\section*{Peak of a double-exponential upset current in an SOI inverter}

\subsection*{Question}

I am simulating a particle strike on an inverter made in silicon-on-insulator. The input is held low, the output is high, and the particle hits the n-channel transistor, which is off. I represent the strike by a current source from the output node to ground,
\begin{equation}
I(t)=\frac{Q}{T_f-T_r}\left(e^{-t/T_f}-e^{-t/T_r}\right),\qquad t\ge 0,\quad T_f>T_r>0 .
\label{eq:pulse}
\end{equation}
I want the time and height of the maximum in closed form. Setting the derivative to zero leaves me with a ratio of exponentials, and I lose track of the exponents when I put the time back into the current.

I also have a question about what the peak tells me. In my model the charge $Q$ is larger than the charge needed to pull the output past the switching level of the next gate. The peak current, however, seems to be smaller than the current the p-channel transistor can supply at that level. Does the output cross the switching level or not?

\subsection*{Answer}

The maximum lies at
\begin{equation}
t_p=\frac{T_fT_r}{T_f-T_r}\,\ln\frac{T_f}{T_r}
\label{eq:tp}
\end{equation}
and its height is
\begin{equation}
I_p=\frac{Q}{T_f}\left(\frac{T_r}{T_f}\right)^{T_r/(T_f-T_r)} .
\label{eq:ip}
\end{equation}
If $I_p$ is below the current that the p-channel transistor supplies at the switching level, the output does not cross that level, even when $Q$ is large enough to move the node that far. The derivation follows, first for the pulse and then for the inverter.

\subsubsection*{1. Premises for the pulse}

The source \eqref{eq:pulse} follows from a model with two stages.

\begin{enumerate}
\item The particle creates its charge at $t=0$, in a time taken as zero. The part that will reach the output node is $Q>0$, and at $t=0$ all of it is in a first stage, $q_1(0)=Q$.
\item Charge leaves the first stage at the rate $q_1/T_r$ and enters a second stage, which starts empty, $q_2(0)=0$.
\item Charge leaves the second stage at the rate $q_2/T_f$. This rate is the current at the drain, $I=q_2/T_f$.
\item $T_r$ and $T_f$ are constants with $T_f>T_r>0$. They do not depend on the node voltage.
\end{enumerate}

The current is counted as positive when it pulls the output down. The first two premises give $dq_1/dt=-q_1/T_r$, so $q_1=Qe^{-t/T_r}$. The balance of the second stage is $dq_2/dt=q_1/T_r-q_2/T_f$. With $q_2=T_fI$ it becomes
\begin{equation}
T_f\frac{dI}{dt}+I=\frac{Q}{T_r}\,e^{-t/T_r},\qquad I(0)=0 .
\label{eq:ode}
\end{equation}
The right-hand side is the rate at which the second stage is fed.

To solve this equation, define
\begin{equation}
k=\frac1{T_r}-\frac1{T_f}=\frac{T_f-T_r}{T_fT_r}>0 .
\label{eq:k}
\end{equation}
Dividing \eqref{eq:ode} by $T_f$ and multiplying by $e^{t/T_f}$ turns the left-hand side into a total derivative:
\begin{equation}
\frac{d}{dt}\left(I\,e^{t/T_f}\right)=\frac{Q}{T_fT_r}\,e^{-kt}.
\end{equation}
Integration from $0$ to $t$ gives
\begin{equation}
I\,e^{t/T_f}=\frac{Q}{T_fT_r\,k}\left(1-e^{-kt}\right)=\frac{Q}{T_f-T_r}\left(1-e^{-kt}\right).
\end{equation}
Since $e^{-t/T_f}e^{-kt}=e^{-t/T_r}$, multiplication by $e^{-t/T_f}$ reproduces \eqref{eq:pulse}. The prefactor also makes $Q$ the total charge of the pulse, because
\begin{equation}
\int_0^\infty I\,dt=\frac{Q}{T_f-T_r}\,(T_f-T_r)=Q .
\end{equation}

\subsubsection*{2. The time of the peak}

Differentiate \eqref{eq:pulse} and take out the slower exponential:
\begin{equation}
\frac{dI}{dt}=\frac{Q\,e^{-t/T_f}}{T_f-T_r}\left(\frac{e^{-kt}}{T_r}-\frac1{T_f}\right).
\label{eq:slope}
\end{equation}
The factor in front of the bracket is positive. The bracket starts at $k>0$, decreases strictly, and tends to $-1/T_f<0$. It therefore has one zero, where the slope changes from positive to negative. The current rises up to that time and falls after it, so the zero is the global maximum.

At the zero,
\begin{equation}
e^{-kt_p}=\frac{T_r}{T_f}.
\label{eq:zero}
\end{equation}
Taking the logarithm gives $t_p=k^{-1}\ln(T_f/T_r)$, and inserting \eqref{eq:k} gives \eqref{eq:tp}.

The peak lies between the two time constants. To see this, write $r=T_r/T_f$, so that $0<r<1$ and
\begin{equation}
\frac{t_p}{T_r}=\frac{\ln(1/r)}{1-r},\qquad
\frac{t_p}{T_f}=\frac{r\ln(1/r)}{1-r}.
\end{equation}
The inequality $\ln y<y-1$ holds for positive $y\ne1$. With $y=r$ it gives $\ln(1/r)>1-r$, hence $t_p>T_r$. With $y=1/r$ it gives $\ln(1/r)<(1-r)/r$, hence $t_p<T_f$. The parameter $T_r$ is thus shorter than the time from the strike to the peak.

\subsubsection*{3. The height of the peak}

This is the step where the exponents get lost. Raise \eqref{eq:zero} to a suitable power for each exponential. From \eqref{eq:k},
\begin{equation}
\frac{1}{kT_f}=\frac{T_r}{T_f-T_r},\qquad
\frac{1}{kT_r}=\frac{T_f}{T_f-T_r}=1+\frac{T_r}{T_f-T_r}.
\end{equation}
Hence
\begin{equation}
e^{-t_p/T_f}=\left(e^{-kt_p}\right)^{1/(kT_f)}
=\left(\frac{T_r}{T_f}\right)^{T_r/(T_f-T_r)}\equiv s ,
\label{eq:s}
\end{equation}
while the faster exponential has one more power of the ratio:
\begin{equation}
e^{-t_p/T_r}=\frac{T_r}{T_f}\,s .
\end{equation}
Their difference is
\begin{equation}
e^{-t_p/T_f}-e^{-t_p/T_r}=s\left(1-\frac{T_r}{T_f}\right)=s\,\frac{T_f-T_r}{T_f}.
\end{equation}
The factor $T_f-T_r$ cancels against the denominator of \eqref{eq:pulse}. What remains is $I_p=Qs/T_f$, which is \eqref{eq:ip}.

The balance \eqref{eq:ode} gives the same height by another route. At the peak $dI/dt=0$, so the current equals the feed of the second stage:
\begin{equation}
I_p=\frac{Q}{T_r}\,e^{-t_p/T_r}=\frac{Q}{T_r}\,\frac{T_r}{T_f}\,s=\frac{Q}{T_f}\,s .
\end{equation}
Before the peak the second stage gains more charge than it loses, and after the peak it loses more than it gains.

\subsubsection*{4. Bounds and the case of equal time constants}

In terms of $r$, the reduction factor is $s=r^{r/(1-r)}$. Its logarithm has the derivative
\begin{equation}
\frac{d}{dr}\left(\frac{r\ln r}{1-r}\right)=\frac{\ln r+1-r}{(1-r)^2}<0 ,
\end{equation}
where the sign follows again from $\ln r<r-1$. The factor $s$ therefore falls steadily as $r$ grows. For $r\to0$, $r\ln r\to0$ and $s\to1$. For $r\to1$, $\ln r/(1-r)\to-1$ and $s\to1/e$. Consequently
\begin{equation}
\frac{Q}{e\,T_f}<I_p<\frac{Q}{T_f}.
\label{eq:bounds}
\end{equation}
At fixed $Q$ and $T_f$, a slower rise lowers the peak, by a factor that stays above $1/e$.

At $T_f=T_r=T$ the expression \eqref{eq:pulse} has the form $0/0$. Its limit is the derivative of $e^{-t/T}$ with respect to $T$, multiplied by $Q$:
\begin{equation}
I(t)=\frac{Q\,t}{T^2}\,e^{-t/T}.
\end{equation}
Its slope is proportional to $1-t/T$, so the peak is at $t=T$ with height $Q/(eT)$, in agreement with the limits of \eqref{eq:tp} and \eqref{eq:ip}.

\subsubsection*{5. Charge delivered before the peak}

Integrating \eqref{eq:pulse} from $0$ to $t_p$ gives
\begin{equation}
\frac1Q\int_0^{t_p}I\,dt
=1-\frac{T_f\,e^{-t_p/T_f}-T_r\,e^{-t_p/T_r}}{T_f-T_r}.
\end{equation}
With the two exponentials $s$ and $rs$ from section 3, the fraction on the right becomes $s(1-r^2)/(1-r)=s(1+r)$. The share of the charge that has arrived by the time of the peak is therefore
\begin{equation}
f_p=1-(1+r)\,s .
\label{eq:share}
\end{equation}

\subsubsection*{6. What the peak says about the inverter}

Let $v$ be the drop of the output below the supply voltage, with $v(0)=0$, and let $v_s>0$ be the drop at which the next gate switches. The premises for the circuit are these.

\begin{enumerate}
\item The output node has a constant capacitance $C$, and the input stays low.
\item The n-channel transistor carries the strike current $I(t)$ and nothing else.
\item The p-channel transistor returns a current $i(v)$ to the node. It is a continuous function of $v$ and is not negative for $v\ge0$. Its value at the switching level is $i(v_s)=I_h$, the holding current.
\end{enumerate}

Charge conservation at the node then reads
\begin{equation}
C\,\frac{dv}{dt}=I(t)-i(v).
\label{eq:node}
\end{equation}
Suppose that the output reaches the switching level, and let $t_1$ be the first time at which $v=v_s$. Two conditions follow.

\textbf{Current.} Before $t_1$ the drop is smaller than $v_s$, so $dv/dt\ge0$ at $t_1$. Equation \eqref{eq:node} then requires $I(t_1)\ge I_h$. Since $I(t_1)\le I_p$, a crossing requires
\begin{equation}
I_p\ge I_h .
\label{eq:current}
\end{equation}

\textbf{Charge.} Let $t_0$ be the last time before $t_1$ at which $v=0$. Between $t_0$ and $t_1$ the drop is not negative, so $i(v)\ge0$ there. Integrating \eqref{eq:node} over this interval gives
\begin{equation}
C\,v_s\le\int_{t_0}^{t_1}I\,dt<Q .
\label{eq:charge}
\end{equation}

Both conditions are necessary, so the failure of either one rules out a crossing. That settles your case: the charge condition is met, the current condition is not, and the output stays on its side of the switching level. 

Inserting \eqref{eq:ip} into \eqref{eq:current} turns the current condition into a charge. No crossing occurs for $Q<Q_h$, where
\begin{equation}
Q_h=I_h\,T_f\left(\frac{T_f}{T_r}\right)^{T_r/(T_f-T_r)} .
\label{eq:qh}
\end{equation}
The capacitance does not appear in $Q_h$.

\subsubsection*{7. Numerical illustration: a short pulse in an SOI inverter}

Take a model inverter with a silicon film of thickness $d=50$ nm on a buried oxide. The particle crosses the film at right angles and leaves an assumed $n=600$ electron--hole pairs per nanometre of track. It is further assumed that each pair made in the film delivers one elementary charge $e_0$ to the output node, and that charge made below the buried oxide delivers none. The charge of the pulse is then
\begin{equation}
Q=e_0\,n\,d=4.81\ \mathrm{fC}.
\end{equation}
The assumed time constants are $T_r=2$ ps and $T_f=10$ ps. Equation \eqref{eq:tp} puts the peak at
\begin{equation}
t_p=4.02\ \mathrm{ps},
\end{equation}
between the two time constants. The reduction factor is $s=0.669$, and \eqref{eq:ip} gives
\begin{equation}
I_p=\frac{Q}{T_f}\,s=0.321\ \mathrm{mA}.
\end{equation}
By \eqref{eq:share}, a share of 19.8 per cent of the charge has arrived by then.

For the circuit, assume a node capacitance $C=2$ fF, a switching drop $v_s=0.5$ V and a holding current $I_h=0.4$ mA. Moving the node to the switching level takes $Cv_s=1$ fC, which is less than $Q$, so the charge condition \eqref{eq:charge} does not exclude a crossing. The simple estimate $Q/T_f=0.481$ mA lies above $I_h$ and does not exclude one either. The peak $I_p$ lies below $I_h$, so condition \eqref{eq:current} fails and the output of this model inverter does not reach the switching level. Equivalently, $Q$ is smaller than the value $Q_h=5.98$ fC from \eqref{eq:qh}.

The time constant $T_r$ is varied in the figure, which shows the peak current $I_p$ for fixed $Q=4.81$ fC and $T_f=10$ ps. As $T_r$ grows, the peak falls from near $Q/T_f$ towards $Q/(e\,T_f)$ and passes the holding current $I_h=0.4$ mA at $T_r\approx0.62$ ps. To the right of that point, where the model inverter with $T_r=2$ ps lies, the current condition rules out a crossing.

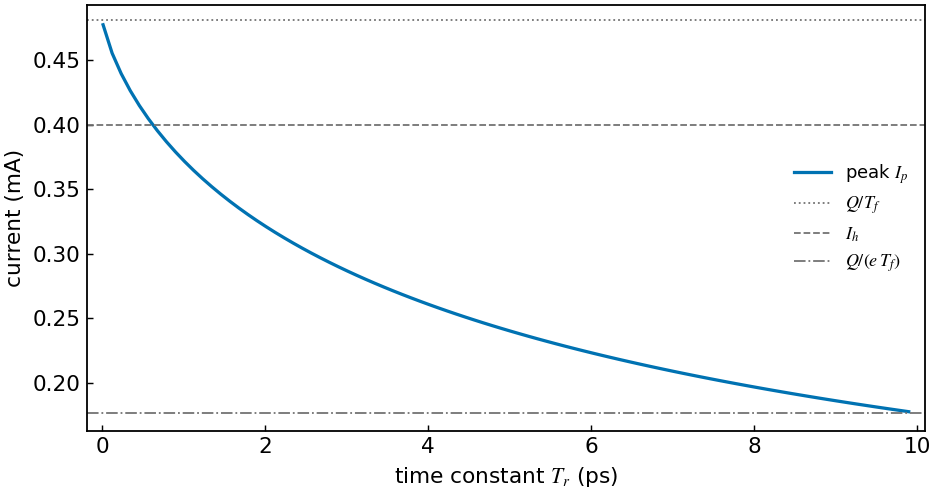

